# How many sigma of cell margin does a 32 kilobit cache need?

My level-one cache has 32 kilobits and no repair, and every cell must work. I want an array yield of 0.99. How many standard deviations of margin must each cell have, how does that scale with array size and yield, and can I just use $\sqrt{2\ln N}$?

## Answer

**You need z = 4.987. The estimate $\sqrt{2\ln N}$ gives the leading growth at fixed yield, but here it falls short.**

### One scaling variable

Let the $N$ cells have independent, identically distributed Gaussian margins with mean $\mu$ and standard deviation $\sigma$, both in volts. A cell fails when its margin is negative. The dimensionless groups are $z=\mu/\sigma$, $N$ and the yield $Y$, with $0<Y<1$. The cell failure probability is

$$p=Q(z)=\tfrac12\,\mathrm{erfc}(z/\sqrt2).$$

All cells work with probability $Y=(1-p)^N$. With $\lambda=-\ln Y$ and $s=\lambda/N$,

$$Q(z)=p=1-e^{-s}=s-\tfrac{s^2}{2}+\dots$$

So $z$ depends on $N$ and $Y$ through $s$ alone: doubling $N$ costs the same margin as halving $\lambda$.

### Regimes of $s$

**Small $s$.** Integrating the Gaussian tail by parts gives

$$Q(z)=\frac{e^{-z^2/2}}{z\sqrt{2\pi}}\left(1-\frac1{z^2}+\dots\right).$$

Set $\ell=\ln(1/s)=\ln N+\Lambda$, where $\Lambda=\ln(1/\lambda)$. Taking logarithms gives $z^2=2\ell-\ln(2\pi z^2)+o(1)$. Inserting $z^2\simeq2\ell$ on the right,

$$z^2=2\ell-\ln(4\pi\ell)+o(1).$$

**Near $s=\ln2$.** Here $p=1/2$ and $z=0$. With $\delta=s-\ln 2$, expanding both sides gives

$$z=\sqrt{\pi/2}\,\left(-\delta+\delta^2/2\right)+O(\delta^3).$$

**Large $s$.** Since $Q(-z)=e^{-s}$, the tail result applies to $-z$ with $\ell$ replaced by $s$:

$$z=-\sqrt{2s-\ln(4\pi s)+o(1)}.$$

### Regimes of $N$ and $Y$

Expanding the square root of the small-$s$ result gives two limits:

| Limit | Required $z$ |
|---|---|
| $N\to\infty$, fixed $Y$ | $\sqrt{2\ln N}+\dfrac{\Lambda-\frac12\ln(4\pi\ln N)}{\sqrt{2\ln N}}$ |
| $Y\to1$, fixed $N$ | $\sqrt{2\Lambda}+\dfrac{\ln N-\frac12\ln(4\pi\Lambda)}{\sqrt{2\Lambda}}$ |

In the second limit, $\lambda=(1-Y)+(1-Y)^2/2+\dots$. At the small end of array size, $N=1$, the condition is $Q(z)=1-Y$. For $Y\to0$ at fixed $N$, $s\to\infty$ and the large-$s$ formula applies.

The crossovers are:

- **Size against yield:** $\ln N=\Lambda$ at $N=1/\lambda$. Above this size, $\ln N$ is the larger part of $\ell$.
- **Sign of the margin:** $z=0$ at $Y=2^{-N}$. A lower yield target permits a negative mean margin.

### Your cache

Taking a kilobit as 1024 bits, N = 32768.

| Quantity | Value |
|---|---|
| Allowed cell failure probability $p$ | 3.07 × 10⁻⁷ |
| Required $z$, from $Q(z)=p$ | 4.987 |
| $z$ from the small-$s$ formula | 4.976 |
| $\sqrt{2\ln N}$ alone | 4.560 |
| Crossover size $1/\lambda$ | 99.5 |
| Extra $z$ if $N$ doubles at the same yield | 0.132 |

Your array lies above the crossover size. Even so, a margin of $\sqrt{2\ln N}$ standard deviations would give a yield of only 0.920, below your target.

The plot below shows the required $z$ against the number of cells at a fixed yield of 0.99, together with the two approximations. The small-$s$ formula stays close to the exact result, while $\sqrt{2\ln N}$ lies below it over the whole range shown, with a gap that narrows as the array grows.

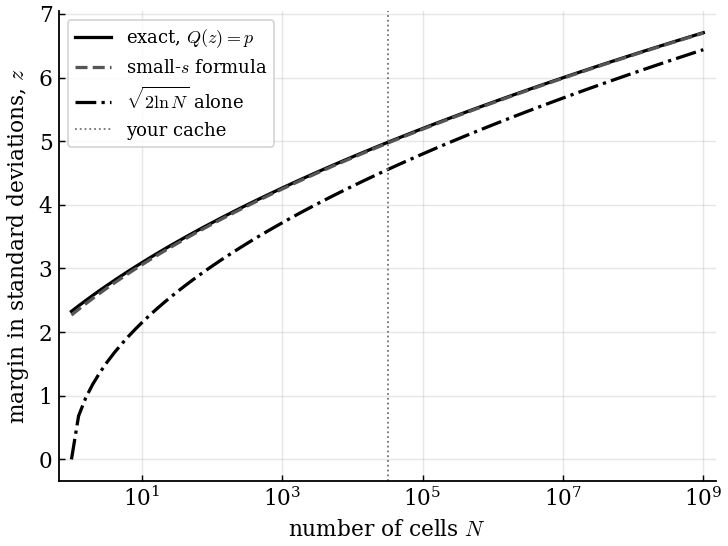

For an assumed margin standard deviation of 20 mV, the model requires a mean margin $\mu=z\sigma$ of 99.7 mV.